# Response of vacancy electrons to the oxygen anneal of a SrTiO₃ film

## Statement

A capacitor film equilibrates with oxygen through

$$\mathrm{O_O^\times \rightleftharpoons V_O^{\bullet\bullet}+2e'+\tfrac12O_2}.$$

Assume a uniform, neutral film, dilute defects, non-degenerate electrons and an ideal gas. The model has three charged species: electrons of density $n$, doubly ionised vacancies of density $[V]$, and singly ionised acceptors of density $A$. Holes are omitted. With $p$ the oxygen pressure in bar, the law of mass action reads $K=[V]\,n^2p^{1/2}$. At the anneal temperature the electron density follows the undoped law or the acceptor law:

$$n=n_0=2^{1/3}K^{1/3}p^{-1/6}\qquad(A=0),$$

$$n\approx n_A=2^{1/2}(K/A)^{1/2}p^{-1/4}\qquad(A\gg n).$$

## Question

A SrTiO₃ film is annealed at $T_0$ = 900 K and $p$ = 0.01. Assume

$$K(T)=K_0\exp\left[\frac{H}{k_B}\left(\frac1{T_0}-\frac1T\right)\right],$$

with assumed values $K_0$ = 10³⁸ cm⁻⁹ and $H$ = 6 eV. Compare an undoped film with lightly and heavily doped films of assumed acceptor densities 10¹³ and 10¹⁷ cm⁻³. All results belong to this model. How does $n$ respond to each separate change?

1. The pressure rises to 1 bar.
2. The temperature rises to 920 K.
3. The acceptor density is quadrupled.

## Prediction by reasoning

**Pressure.** Added oxygen fills vacancies and consumes electrons, so $n$ falls. In the undoped film $[V]=n/2$ falls too and takes up part of the change; $n$ is multiplied by 0.464. Abundant acceptors pin $[V]$ at $A/2$, so the electrons take up the whole change, and the factor is 0.316.

**Temperature.** Reduction absorbs heat, so $K$ grows, here by a factor of 5.38. The density $n$ rises by the cube root of this factor without acceptors and by its square root with pinned vacancies.

**Acceptors.** Quadrupling $A$ quadruples the pinned vacancy density. Since $[V]n^2$ is fixed, $n$ halves.

## Proof

Neutrality requires $2[V]=n+A$. Inserting this into the law of mass action gives

$$\tfrac12 n^2(n+A)=Kp^{-1/2}.$$

The left side rises monotonically from zero, so this cubic has one positive root. For $A=0$ the root is $n_0$. For $A>0$ the cubic rearranges to $n_A/n=(1+n/A)^{1/2}$, which tends to 1 as $n/A\to0$. This proves both laws.

With $f=A/(n+A)$, logarithmic differentiation gives

$$d\ln n=\frac{d\ln K-\tfrac12\,d\ln p-f\,d\ln A}{3-f}.$$

Because $0\le f<1$, the pressure exponent lies between $-1/6$ and $-1/4$, the exponent of $K$ between $1/3$ and $1/2$, and that of $A$ between $0$ and $-1/2$. Integrating along any one change shows that the two laws bracket the response at intermediate doping.

## Calculation

Initially $n$ is 1.26 × 10¹³ cm⁻³ in the undoped film, 1.00 × 10¹³ cm⁻³ in the lightly doped film and 1.41 × 10¹¹ cm⁻³ in the heavily doped film. With three oxygen sites per cubic cell of edge 3.905 Å (compiled room-temperature value, Zhang 2017), the vacant fraction in the heavily doped film is 9.9 × 10⁻⁷, consistent with dilution.

The table gives the ratio of $n$ after each change to $n$ before it.

| Change | Undoped law | Cubic, light doping | Cubic, heavy doping | Acceptor law |
|---|---|---|---|---|
| Pressure raised | 0.464 | 0.381 | 0.316 | 0.316 |
| Temperature raised | 1.75 | 1.92 | 2.32 | 2.32 |
| Acceptors quadrupled | 1 | 0.655 | 0.500 | 1/2 |

The heavily doped film follows the acceptor law. The lightly doped film starts at $n=A$, where the pressure exponent is $-1/5$, and responds between the two laws.

The initial acceptor density $A$ is varied in the figure, which shows the ratio of $n$ after each of the three changes to $n$ before it, calculated from the cubic for a film starting at 900 K and 0.01 bar. Each curve passes from the plateau of the undoped law on the left to that of the acceptor law on the right, so acceptors strengthen all three responses. The crossover lies around the lightly doped film, where $n=A$.

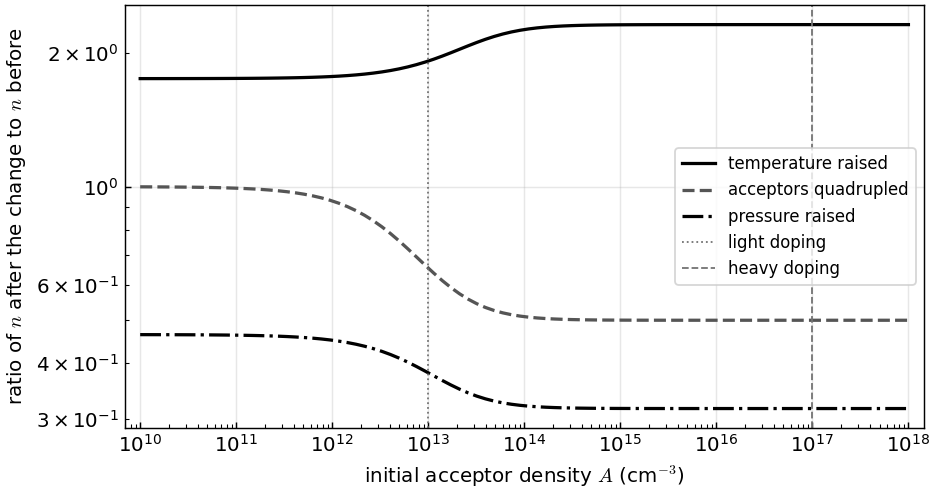

Temperature and pressure enter the cubic through the product $Kp^{-1/2}$. Multiplying $p$ by $(K/K_0)^2$ therefore cancels the temperature rise at every acceptor density, which here requires 0.289 bar.